Question: Why do the group energies −T(A) of an n-alkane add up to its total energy?

In the theory of atoms in molecules, a CH₂ or CH₃ group A is given the energy E(A) = −T(A), minus its electronic kinetic energy. How can this account for the potential energy, nuclear repulsion included? I would like to see it derived and applied to the following exercise. All readings are made up and describe a model chain CH₃(CH₂)ₙ₋₂CH₃.

(a) At the saddle point of the electron density ρ in a C–C bond, the positive kinetic energy density is G = 10.0 eV/Å³ and ∇²ρ = −13.5 Å⁻⁵. Find the virial field V there.

(b) At the equilibrium geometry, with the origin at each group's carbon nucleus, the two parts of the group virial are:

CH₂: volume term −2110 eV, surface term −30 eV
CH₃: volume term −2157 eV, surface term −15 eV

Take these to be the same for every n ≥ 3. Find the group energies, the increment per methylene, and the energies of butane and octane.

(c) Every C–C bond of octane is stretched by δ = 0.01 Å, with the other bond lengths and all angles fixed. The model energy is a sum of separate terms in the bond lengths and angles. Each C–C term is harmonic, with an assumed force constant κ = 28 eV/Å² and an assumed equilibrium length d₀ = 1.53 Å. Compare the change in the molecular energy with the change in ΣE(A).

Answer

Premises and notation

Take N nonrelativistic electrons of mass m, clamped nuclei and no external fields. The potential energy U contains all Coulomb terms, nuclear repulsion included. The wavefunction ψ is a normalised, nondegenerate bound eigenstate of energy E, chosen real. Thus E contains no vibrational energy.

Write ⟨X⟩′ for N times the integral of X over all electrons but the first, summed over all spins. The result depends on the position r of the first electron, on which ∇ and ∂ᵢ act. Unprimed brackets denote expectation values. Define the density, two kinetic energy densities and the stress tensor:

ρ = ⟨ψ²⟩′
G = (ħ²/2m)⟨∇ψ·∇ψ⟩′
K = −(ħ²/2m)⟨ψ∇²ψ⟩′
σᵢⱼ = (ħ²/2m)⟨ψ ∂ᵢ∂ⱼψ − ∂ᵢψ ∂ⱼψ⟩′

The virial field is the trace of the stress tensor, V = Tr σ = −K − G.

Step 1: the local virial theorem

The product rule gives ∇²ρ = 2⟨∇ψ·∇ψ + ψ∇²ψ⟩′, so (ħ²/4m)∇²ρ = G − K. Substituting K = −V − G gives

(ħ²/4m)∇²ρ = 2G + V.   (1)

The Schrödinger equation connects V with forces. In the divergence of σ the products of first and second derivatives ∂ⱼψ ∂ᵢ∂ⱼψ cancel, leaving

Σⱼ ∂ⱼσᵢⱼ = (ħ²/2m)⟨ψ ∂ᵢ∇²ψ − ∂ᵢψ ∇²ψ⟩′.

For a stationary state, (ħ²/2m)∇²ψ = (U − E + T′)ψ, where T′ is the kinetic energy operator of the other electrons. The two T′ terms cancel because T′ is Hermitian in the integrated coordinates. The terms proportional to U − E also cancel, and ⟨ψ²∂ᵢU⟩′ remains. With the Ehrenfest force density F = −⟨ψ²∇U⟩′, this is the force balance

F = −∇·σ.

Since ∇·(σ·r) = r·(∇·σ) + Tr σ, it follows that

V = r·F + ∇·(σ·r).   (2)

Step 2: integrate over a group

An atomic basin is bounded by a surface of zero flux, on which ∇ρ·dS = 0 at every point. A group is a union of such basins, so its boundary has zero flux too. We take the groups to fill space without overlap.

By Gauss's theorem, ∇²ρ integrates to zero over a group A. The nuclear cusps add nothing, because ∇ρ is bounded there and its flux through a shrinking sphere vanishes. Hence G and K have the same integral over A, which defines T(A). Integrating (1) gives the atomic virial theorem

2T(A) = −V(A),   (3)

where, by (2),

V(A) = ∫ r·F d³r + ∮ (σ·r)·dS.   (4)

These are the volume and surface terms of part (b). Moving the origin by a vector b changes them by −b·∫F d³r and −b·∮σ·dS. The two changes cancel by the force balance, so each group may have its own origin.

Now define the group energy as E(A) = T(A) + V(A). Equation (3) turns this into

E(A) = −T(A) = V(A)/2.   (5)

Step 3: sum over the groups

Use one common origin in (4). The surface terms cancel in pairs on shared boundaries and vanish at infinity for a bound state. Because the electrons are indistinguishable, the volume terms add up to

ΣV(A) = −⟨Σₐ rₐ·∂U/∂rₐ⟩,

where a runs over the electrons. The Coulomb energy U is homogeneous of degree −1 in the electron positions rₐ and nuclear positions Rₖ taken together. Euler's theorem therefore gives

Σₐ rₐ·∂U/∂rₐ + Σₖ Rₖ·∂U/∂Rₖ = −U.

By the Hellmann–Feynman theorem, the net force on nucleus k is fₖ = −∂E/∂Rₖ = −⟨∂U/∂Rₖ⟩. Writing W = Σₖ Rₖ·fₖ, we obtain

ΣV(A) = ⟨U⟩ − W.

This is where the nuclear repulsion enters: Euler's theorem trades the virial of the forces on the electrons for the whole potential energy and the virial of the forces on the nuclei. Adding the total kinetic energy T = ΣT(A), and using E = T + ⟨U⟩, gives

ΣE(A) = −T = E − W.   (6)

With no net force on any nucleus, W = 0 and the group energies sum to the molecular energy.

Part (a)

With ħ²/4m = 1.905 eV Å², the left side of (1) is

(1.905 eV Å²) × (−13.5 Å⁻⁵) = −25.7 eV/Å³.

Subtracting 2G = 20 eV/Å³ gives

V = −45.7 eV/Å³.

At this point |V| exceeds 2G, as the negative Laplacian requires. The ratio −V/G is 4.57 here, while (3) fixes the ratio of their group integrals at 2.

Part (b)

Add the two terms of (4), then apply (5):

V(CH₂) = (−2110 eV) + (−30 eV) = -2140.0 eV
E(CH₂) = −T(CH₂) = -1070.0 eV

V(CH₃) = (−2157 eV) + (−15 eV) = -2172.0 eV
E(CH₃) = −T(CH₃) = -1086.0 eV

At equilibrium W = 0, so (6) gives

Eₙ = 2E(CH₃) + (n − 2)E(CH₂).

The increment per methylene is Eₙ₊₁ − Eₙ = -1070.0 eV. Measured from electrons and nuclei at rest and infinitely separated, the model energies are

butane: E₄ = -4312.0 eV
octane: E₈ = -8592.0 eV.

The sum over groups follows from (6) for each molecule separately. Linearity in n uses the additional premise that the group integrals are the same from chain to chain.

Part (c)

The electrons are still in a stationary state, so (3) and (5) hold for the new basins. The nuclei now feel net forces, and we need W.

Scale all nuclear positions by a factor s. Then W = −dE/ds at s = 1. Scaling preserves angles and multiplies each bond length by s. The C–H terms are at their minima and contribute no first derivative. Each of the n − 1 C–C bonds has length d = d₀ + δ and contributes κ(sd − d₀)²/2 to the scaled energy. Therefore

ΔE = (n − 1)κδ²/2,
W = −(n − 1)κdδ.

For octane, with seven C–C bonds,

ΔE = 7 × (28 eV/Å²) × (0.01 Å)²/2 = 0.00980 eV,
W = −7 × (28 eV/Å²) × (1.54 Å) × (0.01 Å) = −3.018 eV.

By (6), the sum of the group energies changes by

ΔΣE(A) = ΔE − W = 3.028 eV,

and the kinetic energy falls by the same amount. This change is 1 + 2d/δ = 309 times the change in the molecular energy, because W is of first order in δ and ΔE is of second order.

The plot below shows both changes for octane against the stretch δ on logarithmic axes, with κ = 28 eV/Å² and d₀ = 1.53 Å held fixed. The molecular energy change ΔE has slope 2, while ΔΣE(A), dominated by −W, has a slope close to 1. Both vanish as δ → 0, but their ratio, 309 at the marked δ = 0.01 Å, grows as the stretch gets smaller.

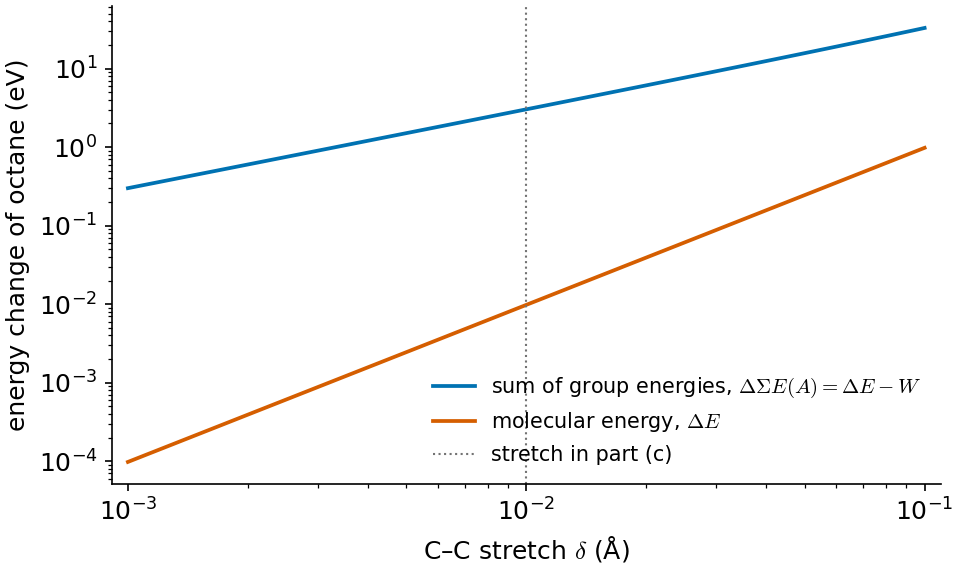

Each added methylene brings one more C–C bond. In a series of model chains stretched in this way, the increment of E therefore shifts by κδ²/2 = 1.40 meV, while the increment of ΣE(A) shifts by κδ²/2 + κdδ = 433 meV. Adding W to ΣE(A) removes the difference and recovers the molecular energy, E = −T + W.